# Skewness amplification in the margin tail: the premise β⁴/n → 0

## Statement

An SRAM cell fails to read when its read margin $M$ falls below zero. Write $M=M_0-L$, with $M_0$ fixed and $L$ the random margin loss. Let $\sigma$ be the standard deviation of $L$, let $\beta=\langle M\rangle/\sigma$, and let $Z=(L-\langle L\rangle)/\sigma$. The failure probability is then $P(Z>\beta)$. Positive skewness $g=\langle Z^3\rangle$ means a longer tail toward high loss; the skewness of $M$ itself is $-g$. The excess kurtosis is $\kappa=\langle Z^4\rangle-3$, and $\Phi$ is the standard normal distribution function.

Let the loss be a sum of $n$ independent, identically distributed contributions whose moment generating function is finite near zero. For $\beta\ge1$ and $\beta^4/n\to0$,

$$P(Z>\beta)\simeq P_3=\Phi(-\beta)\,e^{g\beta^3/6}.$$

If instead $n\to\infty$ with $\beta^4/n$ held at a positive constant, the result becomes

$$P(Z>\beta)\simeq P_4=\Phi(-\beta)\exp\!\left[\frac{g\beta^3}{6}+\frac{(\kappa-3g^2)\beta^4}{24}\right].$$

The first correction is therefore the factor $C=\exp[(\kappa-3g^2)\beta^4/24]$. It lowers the failure rate for $\kappa<3g^2$ and raises it for $\kappa>3g^2$.

## Proof, and where the premise enters

Scale each contribution to a variable $X_i$ with zero mean and unit variance, so that $Z=n^{-1/2}\sum_i X_i$. If $X_i$ has skewness $\gamma_3$ and excess kurtosis $\gamma_4$, independence gives $g=\gamma_3/\sqrt n$ and $\kappa=\gamma_4/n$. The cumulant generating function of $Z$ is

$$K(\theta)=\ln\langle e^{\theta Z}\rangle=\frac{\theta^2}{2}+\frac{g\theta^3}{6}+\frac{\kappa\theta^4}{24}+O\!\left(\frac{\theta^5}{n^{3/2}}\right).$$

Define $I(\beta)=\sup_\theta[\theta\beta-K(\theta)]$. Cramér's theorem states that, for $\beta\ge1$ and $\beta/\sqrt n\to0$,

$$P(Z>\beta)=\Phi(-\beta)\,e^{\beta^2/2-I(\beta)}\left[1+O\!\left(\frac{\beta}{\sqrt n}\right)\right].$$

The supremum lies where $K'(\theta)=\beta$, that is, where

$$\theta+\frac{g\theta^2}{2}+\frac{\kappa\theta^3}{6}+\dots=\beta.$$

Solving order by order in $\beta$ gives

$$\theta=\beta-\frac{g\beta^2}{2}+\left(\frac{g^2}{2}-\frac{\kappa}{6}\right)\beta^3+\dots$$

Since $I'(\beta)=\theta$ and $I(0)=0$, integration yields

$$\frac{\beta^2}{2}-I(\beta)=\frac{g\beta^3}{6}+\frac{(\kappa-3g^2)\beta^4}{24}+O\!\left(\frac{\beta^5}{n^{3/2}}\right).$$

The premise enters here. The quartic term equals $(\gamma_4-3\gamma_3^2)\beta^4/(24n)$. It vanishes in the limit if $\beta^4/n\to0$, which leaves $P_3$.

With $\beta^4/n$ held constant, $\beta$ grows as $n^{1/4}$ and the quartic term keeps a finite value. The next term of the exponent and the relative error in Cramér's theorem are then both $O(n^{-1/4})$. Both vanish in the limit, which leaves $P_4$. ∎

## Size at the given read margin

Take $\beta=6$ and a loss skewness $g=0.05$. The skewness does not fix $\kappa$, so a model of the contributions is needed. Assume that each contribution is an exponentially distributed loss, all with the same mean. For this distribution $\gamma_3=2$ and $\gamma_4=6$, hence

$$n=\frac{4}{g^2},\qquad \kappa=\frac{3g^2}{2},\qquad C=e^{-g^2\beta^4/16}.$$

The given skewness corresponds to $n=1600$ and $\beta^4/n=0.810$. The correction factor is $C=0.817$, so the quartic term lowers the predicted failure rate by 18.3 %.

The model also permits a direct check. Its sum follows a gamma distribution, so that

$$P(Z>\beta)=\int_\beta^\infty\frac{\sqrt n\,(n+\sqrt n\,z)^{n-1}e^{-n-\sqrt n\,z}}{\Gamma(n)}\,dz.$$

| Evaluation | Failure probability per cell | Ratio to $\Phi(-\beta)$ |
|---|---|---|
| Gaussian, $\Phi(-\beta)$ | 9.87 × 10⁻¹⁰ | 1 |
| Cubic exponent, $P_3$ | 5.97 × 10⁻⁹ | 6.05 |
| Cubic and quartic exponent, $P_4$ | 4.87 × 10⁻⁹ | 4.94 |
| Gamma integral | 4.96 × 10⁻⁹ | 5.03 |

$P_3$ lies 20.3 % above the integral, and $P_4$ lies 1.76 % below it. The quartic term thus removes most of the error of the cubic form in this model.

At large $\beta$, $P_3$ climbs well above the gamma integral, while $P_4$ stays much closer to it. The curves show both approximations divided by the integral as functions of $\beta$, with the loss skewness held at $g=0.05$ and exponentially distributed contributions.

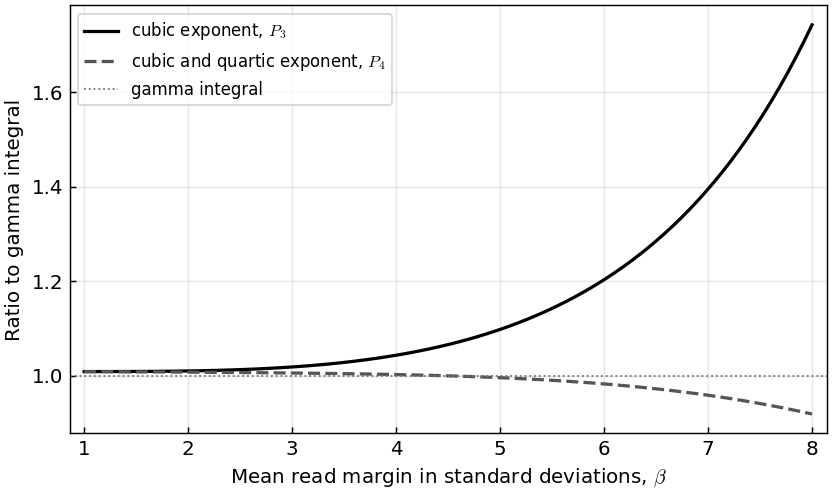

The size of the correction depends on the assumed contributions. With the same $g$ and $\beta$ but $\kappa=0$, the factor is $e^{-g^2\beta^4/8}=0.667$. At $\kappa=3g^2=0.00750$ it is 1. A skewness value alone therefore determines the cubic amplification, while the first correction also requires the excess kurtosis.